Choosing a precursor for a wafer that carries shallow and deep holes side by side. I want the fresh bottoms to take up precursor at the same rate, within 10 %, although the depths differ by a factor of twelve. I have just computed what straight round holes 5, 60 and 400 diameters deep do in molecular flow. The side wall is already saturated, so it only scatters molecules diffusely, and only the bottom reacts.

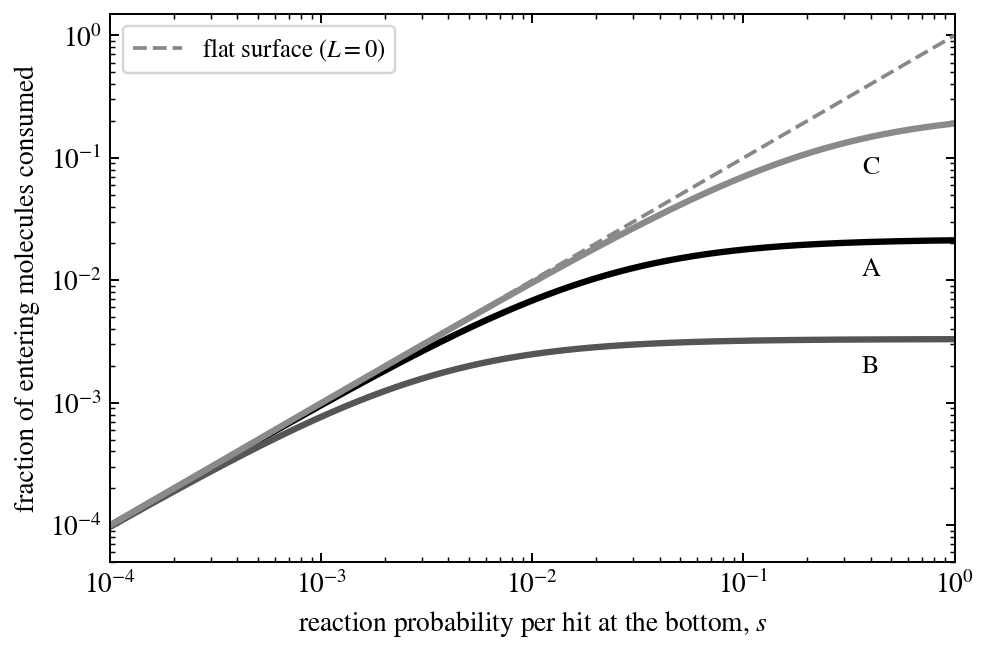

The right edge sorts the holes. At $s=1$ the first hit on the bottom is the last, so the height there is simply $W$, the fraction of entering molecules that ever get down. The deeper the hole, the lower the curve ends. My pair is C and A.

What stops me is the left edge. The holes that were so far apart on the right have all closed up on the dashed line. A bottom hundreds of diameters down consumes almost as much as an open flat surface. Where does it get the molecules?

Idea: it doesn't get more molecules, it gets the same ones again. The hole is as hard to leave as it is to enter. A molecule re-emitted from the bottom escapes with the same probability $W$, and otherwise comes back for another hit. If it hardly ever reacts, it makes about $1/W$ hits before it escapes. For A, with $W\approx0.021$:

$$0.021\times\frac{1}{0.021}=1 \text{ bottom hit per entering molecule.}$$

$W$ cancels. That is one hit on average at any depth, exactly what a flat surface gets. Few molecules arrive, but each tries many times.

With appreciable $s$, reaction cuts the series of hits short. The consumed fraction $f$ then obeys

$$\frac1f=\frac1s+\frac1W-1 .$$

Check on A at $s=10^{-2}$: $1/f\approx100+47.6-1=146.6$, so $f\approx6.8\times10^{-3}$. The black curve passes there, already clear of the dashed line. The return visits account for the bend as well as for the merging.

Now the choice. In $1/f$, depth only adds a constant, so the difference between A and C is the same at every $s$. From the right-hand ends of the two curves:

$$\frac1{f_A}-\frac1{f_C}\approx\frac1{0.021}-\frac1{0.19}\approx 42 .$$

For A to lag C by no more than 10 %, this 42 may be at most a tenth of $1/f_A$. So $1/f_A$ must be at least 420, which means $f_A\le2.4\times10^{-3}$.

**Setting:** find that height on the black curve and go straight down to the axis. The $s$ found there is the largest I can allow. Anything to its left meets the specification.

Trimethylaluminium has reported sticking probabilities of order $10^{-3}$ to $10^{-2}$, and my limit falls inside that range. At the lower end the pair matches comfortably. At the upper end A lags C by almost 30 %. So I can't approve it by name; I need $s$ for my surface and temperature first.

The price is on the same curve. At the limit, A consumes $2.4\times10^{-3}$ of what enters, against a ceiling of 0.021, about one ninth. Equal uptake is bought by making the shallow hole slow too, not by making the deep one fast.

For a wafer with only A-type holes, where speed is all that matters, I'd go the other way and take a larger $s$, but not without end. Reaching 90 % of the ceiling requires

$$\frac1s-1=\frac1{0.021}\left(\frac1{0.9}-1\right)\approx5.3,\qquad s\approx0.16 .$$

Beyond that, even a perfectly reactive bottom gains only about a tenth more. The supply down the hole is then the limit, and a shallower or wider hole would help where a more reactive precursor can't.

One condition on both choices: they hold for the stage after the side wall has saturated. While the wall still consumes precursor, fewer molecules reach the bottom and fewer return to it, so the cancellation that makes depth drop out is lost.